# Overdamped rate over a cusp: the assumption of straight flanks

**Problem.** A coordinate diffuses over a barrier whose top is a cusp.

(a) Derive the rate constant, and identify the step at which the two flanks of the cusp are taken to be straight.

(b) Drop that assumption and derive the first correction.

(c) Work out the correction for two equal intersecting parabolas.

(d) Obtain the rate for these parabolas independently, from the slowest relaxation mode.

(e) Find the size of the correction in a model of Fe²⁺/Fe³⁺ exchange in water under solvent control.

## Premises and conventions

Write $\beta=1/(k_BT)$. The following premises hold throughout.

1. The motion is overdamped. The probability density $p(x,t)$ and the current $J$ obey the Smoluchowski equation
$$\frac{\partial p}{\partial t}=-\frac{\partial J}{\partial x},\qquad J=-D\,e^{-\beta U}\frac{\partial}{\partial x}\left(e^{\beta U}p\right).\tag{1}$$
The diffusion coefficient $D=k_BT/(m\gamma)$ is constant; $m$ is the mass and $\gamma$ the friction rate.
2. The potential $U(x)$ is continuous. It has a reactant minimum $U=0$ at $x_R<0$, a cusp of height $E_b$ at $x=0$, and a product minimum at $x_P>0$. Each flank is smooth and falls monotonically from the cusp to its minimum.
3. The barrier is high: $b=\beta E_b\gg1$. Expansions are made in powers of $k_BT$ at fixed potential.

The index $i=1$ denotes the reactant flank and $i=2$ the product flank. At the cusp, $F_i>0$ is the magnitude of the slope of flank $i$, and $\kappa_i$ is its one-sided second derivative $U''$.

## (a) Where the assumption enters

Define the rate constant $k$ as the steady current into a sink at $x_P$, divided by the reactant population. Count that population with the Boltzmann shape $p(x_R)e^{-\beta U}$ over $x<0$.

Between $x_R$ and $x_P$ the steady current is constant. Multiply the expression for $J$ in (1) by $e^{\beta U}$ and integrate over this interval with $p(x_P)=0$. The result is $JI=D\,p(x_R)$, with $I$ the barrier integral below. The population is $p(x_R)Z$, with $Z$ the well integral. Hence

$$k=\frac{D}{ZI},\qquad Z=\int_{-\infty}^{0}e^{-\beta U}dx,\qquad I=\int_{x_R}^{x_P}e^{\beta U}dx.\tag{2}$$

**The assumption of straight flanks enters in the evaluation of $I$.** With $s=|x|$, each flank is replaced by its tangent $E_b-F_is$, continued to $s=\infty$:

$$I_0=e^{\beta E_b}\sum_{i=1}^{2}\int_0^\infty e^{-\beta F_is}\,ds=k_BT\left(\frac1{F_1}+\frac1{F_2}\right)e^{\beta E_b}.\tag{3}$$

The integrand falls by a factor $e$ over the distance $\ell_i=k_BT/F_i$. Over this distance the magnitude of the true slope falls, to first order, by $\kappa_i\ell_i$. The fractional change of slope is therefore

$$\varepsilon_i=\frac{\kappa_i\ell_i}{F_i}=\frac{k_BT\,\kappa_i}{F_i^2},\tag{4}$$

and (3) amounts to setting both $\varepsilon_i$ to zero.

For two equal parabolas with minima at $x=\mp a$,

$$U=\tfrac12\kappa\,(|x|-a)^2,\qquad \kappa=m\omega_0^2,\qquad E_b=\tfrac12\kappa a^2.\tag{5}$$

Both slopes equal $F=\kappa a=\omega_0\sqrt{2mE_b}$. The Gaussian well integral, extended over the whole axis, is $Z_0=\sqrt{2\pi k_BT/\kappa}$. Inserting $Z_0$ and $I_0$ in (2) gives the uncorrected rate

$$k_0=\frac{\omega_0^2}{2\pi\gamma}\sqrt{\pi b}\;e^{-b}=\frac1\tau\sqrt{\frac{b}{4\pi}}\;e^{-b},\qquad \tau=\frac{\gamma}{\omega_0^2}=\frac{k_BT}{D\kappa}.\tag{6}$$

Here $\tau$ is the relaxation time of the mean position in a single parabola. Kramers' overdamped rate over a high parabolic barrier of frequency $\omega_b$ is $\omega_0\omega_b e^{-b}/(2\pi\gamma)$. Equation (6) takes that form with the effective frequency $\omega_b=\omega_0\sqrt{\pi b}$.

## (b) The first correction

On each flank, use the energy drop below the cusp, $w=E_b-U$, as the integration variable. Premise 2 makes this substitution one-to-one. If $W_i$ is the total drop to the minimum on flank $i$, then

$$I=e^{\beta E_b}\sum_{i=1}^{2}\int_0^{W_i}e^{-\beta w}\left(\frac{ds}{dw}\right)_i dw.\tag{7}$$

Near the cusp, $w=F_is-\tfrac12\kappa_is^2+O(s^3)$. Inverting the series and differentiating gives

$$s=\frac{w}{F_i}+\frac{\kappa_iw^2}{2F_i^3}+O(w^3),\qquad \left(\frac{ds}{dw}\right)_i=\frac1{F_i}+\frac{\kappa_iw}{F_i^3}+O(w^2).$$

The function $ds/dw$ is smooth at $w=0$. It is also integrable up to $W_i$, because its integral is the length of the flank. These are the conditions of Watson's lemma, by which the asymptotic series of (7) follows from integrating term by term up to infinity. With $\int_0^\infty w^ne^{-\beta w}dw=n!\,(k_BT)^{n+1}$,

$$I=k_BT\,e^{\beta E_b}\left[\frac{1+\varepsilon_1}{F_1}+\frac{1+\varepsilon_2}{F_2}+O(T^2)\right].\tag{8}$$

Dividing by (3) gives the first correction:

$$\boxed{\;\frac{I}{I_0}=1+\bar\varepsilon+O(T^2),\qquad \bar\varepsilon=\frac{F_2\,\varepsilon_1+F_1\,\varepsilon_2}{F_1+F_2}\;}\tag{9}$$

At a given $Z$, the rate (2) is multiplied by $1-\bar\varepsilon$ to first order. Each flank is weighted by its share of $I_0$, so the flank with the smaller slope carries the larger weight. The third derivative of $U$ first appears in the $w^2$ term of $ds/dw$ and contributes at order $T^2$.

The sign follows from the geometry. A flank with $\kappa_i>0$ lies above its tangent near the cusp. There $e^{\beta U}$ exceeds the integrand of (3), which raises $I$ and lowers the rate.

## (c) Two equal parabolas

For the potential (5), $F^2=2\kappa E_b$, so (4) and (9) give

$$\bar\varepsilon=\varepsilon_1=\varepsilon_2=\frac{k_BT}{2E_b}=\frac1{2b}.\tag{10}$$

In terms of the thermal width of a well, $\sigma=\sqrt{k_BT/\kappa}$, and the decay length $\ell=k_BT/F$, the same parameter is $\bar\varepsilon=(\ell/\sigma)^2$.

The higher terms follow from the full form of $ds/dw$. Since $E_b-w=\tfrac12\kappa(a-s)^2$, one has $ds/dw=F^{-1}(1-w/E_b)^{-1/2}$. Put $u=\beta w$ in (7), and then $u=b-y^2$. This gives $I=I_0S(b)$, with

$$S(b)=\int_0^b\frac{e^{-u}\,du}{\sqrt{1-u/b}}=2\sqrt b\;e^{-b}\int_0^{\sqrt b}e^{y^2}dy.\tag{11}$$

The binomial expansion $(1-u/b)^{-1/2}=1+u/(2b)+3u^2/(8b^2)+\dots$ and Watson's lemma yield

$$S(b)=1+\frac1{2b}+\frac{3}{4b^2}+O(b^{-3}),\tag{12}$$

whose first-order term agrees with (10).

The well integral must be examined to the same order. The reactant parabola ends at the cusp, so

$$Z=Z_0\left(1-\tfrac12\operatorname{erfc}\sqrt b\right).$$

Because $\operatorname{erfc}\sqrt b<e^{-b}/\sqrt{\pi b}$, the difference between $Z$ and $Z_0$ contributes no power of $1/b$. The rate (2), without expansion, is

$$\frac{k}{k_0}=\frac{1}{S(b)\left(1-\tfrac12\operatorname{erfc}\sqrt b\right)}.\tag{13}$$

In the reciprocal of the series (12), the coefficient of $b^{-2}$ is $\tfrac14-\tfrac34=-\tfrac12$. Therefore

$$\boxed{\;k=\frac{\omega_0^2}{2\pi\gamma}\sqrt{\pi b}\;e^{-b}\left[1-\frac1{2b}-\frac1{2b^2}+O(b^{-3})\right]\;}\tag{14}$$

The effective barrier frequency $\omega_0\sqrt{\pi b}$ is multiplied by the same bracket.

## (d) The rate from the slowest relaxation mode

Equation (13) rests on the definition of $k$ by a steady current. A second definition needs neither a sink nor a prescribed shape of the population. In two-state kinetics with equal forward and backward rate constants, the population difference decays at twice the rate constant. Accordingly, define $k_\Lambda=\Lambda/2$, where $\Lambda$ is the smallest nonzero relaxation rate of (1).

On the reactant side, put $y=(x+a)\sqrt{\beta\kappa/2}$. Then $\beta U=y^2$, and the cusp lies at $y=\sqrt b$. Insert $p=e^{-y^2}g(y)\,e^{-\Lambda t}$ in (1) and use $D\beta\kappa=1/\tau$:

$$\tfrac12g''-y\,g'+\nu g=0,\qquad \nu=\Lambda\tau.\tag{15}$$

This is Hermite's equation. The solution that grows no faster than a power as $y\to-\infty$ is the Hermite function $H_\nu(-y)$.

The equilibrium mode, $g=1$, has no node. By the Sturm oscillation theorem the next mode has one node, and the symmetry of (5) places it at the cusp. Thus $H_\nu(-\sqrt b)=0$. Written with Kummer's confluent hypergeometric function $M$, this condition is

$$M\!\left(-\frac\nu2,\frac12,b\right)+2\sqrt b\;\frac{\Gamma\!\left(\frac{1-\nu}{2}\right)}{\Gamma\!\left(-\frac\nu2\right)}\,M\!\left(\frac{1-\nu}2,\frac32,b\right)=0.\tag{16}$$

Its smallest positive root gives $k_\Lambda=\nu/(2\tau)$, which is compared with (13) below.

## (e) Size of the correction for Fe²⁺/Fe³⁺ exchange

**Model.** Take two ions at a fixed separation, with rigid hydration shells, in a solvent whose polarisation responds linearly and relaxes with a single time $\tau$. The coordinate is the energy gap $X$ between the two placements of the electron. With reorganisation energy $\lambda$, the two free-energy curves of the symmetric exchange are

$$U_R=\frac{(X+\lambda)^2}{4\lambda},\qquad U_P=\frac{(X-\lambda)^2}{4\lambda},\qquad U_R-U_P=X.$$

Solvent control is taken to mean that the electron changes site whenever $X$ passes through zero. The system then moves on the lower of the two curves, and the electronic splitting at their crossing is set to zero.

The lower curve has the form (5), with

$$a=\lambda,\qquad \kappa=\frac1{2\lambda},\qquad E_b=\frac\lambda4,\qquad F=\frac12,\qquad D=\frac{2\lambda k_BT}{\tau}.$$

Equation (14) becomes

$$k=\frac1\tau\sqrt{\frac{\lambda}{16\pi k_BT}}\;e^{-\lambda/4k_BT}\left[1-\frac{2k_BT}{\lambda}-8\left(\frac{k_BT}{\lambda}\right)^2+\dots\right].\tag{17}$$

This is the first-order rate constant of the pair at its fixed separation. The relative correction depends on $\lambda/k_BT$ and is independent of $\tau$.

**Numbers.** Take $T$ = 300 K, an assumed $\lambda$ = 1.0 eV and an assumed $\tau$ = 0.5 ps. All values below belong to this model.

The barrier is $E_b$ = 0.250 eV, so $b$ = 9.67. Along the gap coordinate, the decay length is $\ell=2k_BT$ = 51.7 meV and the well width is $\sigma=\sqrt{2\lambda k_BT}$ = 227 meV. The expansion parameter is $\bar\varepsilon=(\ell/\sigma)^2$ = 0.0517.

- Straight flanks, equation (6), give $k_0$ = 1.11 × 10⁸ s⁻¹.
- The first correction lowers this by 5.17 %, to 1.05 × 10⁸ s⁻¹.
- The second-order term removes a further 0.535 % of $k_0$.
- The unexpanded expression (13) gives $k$ = 1.04 × 10⁸ s⁻¹, which is 5.96 % below $k_0$.

The first correction thus supplies 87 % of the whole reduction. The ratio $\omega_b/\omega_0$ falls from 5.51 to 5.18 when (13) replaces (6).

The table repeats the calculation with the assumed $\lambda$ halved and doubled.

| $\lambda$ (eV) | $b$ | $1-\frac1{2b}$ | $1-\frac1{2b}-\frac1{2b^2}$ | $k/k_0$ from (13) | $k_\Lambda/k_0$ from (16) |
|---|---|---|---|---|---|
| 0.5 | 4.84 | 0.8966 | 0.8752 | 0.8599 | 0.8787 |
| 1.0 | 9.67 | 0.9483 | 0.9429 | 0.9404 | 0.9407 |
| 2.0 | 19.3 | 0.9741 | 0.9728 | 0.9726 | 0.9726 |

In each row the rate (13) lies below the first-order estimate. At $\lambda$ = 1.0 eV the two definitions of the rate differ by 0.036 %, less than a fiftieth of the first correction. At this barrier height, both definitions therefore show the reduction caused by the curvature of the flanks.

The comparison of the expansion (14) with the rates from (13) and (16) is plotted as a continuous function of $\lambda$ at $T$ = 300 K, with each rate divided by the straight-flank value $k_0$. All four curves lie below unity and draw together as the barrier grows; from $\lambda$ = 1.0 eV upward, the two definitions of the rate are practically indistinguishable. At $\lambda$ = 0.5 eV and below, they differ by an amount comparable to the second-order term or larger, so the rate at that order depends on how it is defined.

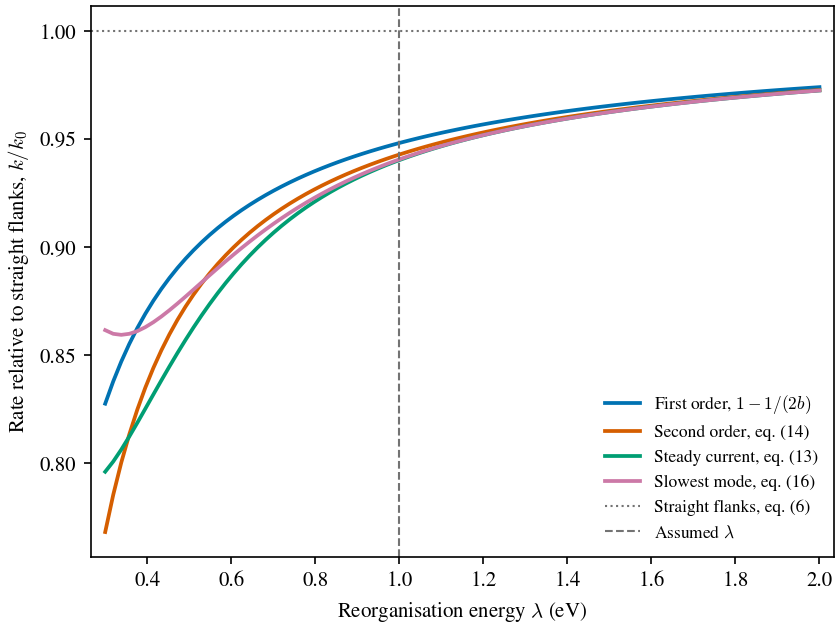

**Effect on an inferred reorganisation energy.** Suppose that the model's rate $k$ is fitted with the uncorrected formula (6), at known $\tau$ and $T$. From (6), $d\ln k_0/db=-1+1/(2b)$. To leading order, a change of $-1/(2b)$ in $\ln k$ is then absorbed by a shift $\delta b=1/(2b)$. The fitted reorganisation energy is too large by

$$\delta\lambda\simeq4k_BT\,\delta b=\frac{8(k_BT)^2}{\lambda}.$$

For $\lambda$ = 1.0 eV this is 5.35 meV. Solving $k_0(\lambda+\delta\lambda)=k(\lambda)$ numerically, with $k$ from (13), gives 6.70 meV.

**Answer.** For overdamped motion with constant $D$ over a high cusp formed by two equal parabolas, dropping the assumption of straight flanks multiplies the rate by $1-k_BT/(2E_b)$ to first order. In the Fe²⁺/Fe³⁺ model this factor is $1-2k_BT/\lambda$. For the assumed $\lambda$ = 1.0 eV, it gives a reduction of 5.2 % at 300 K.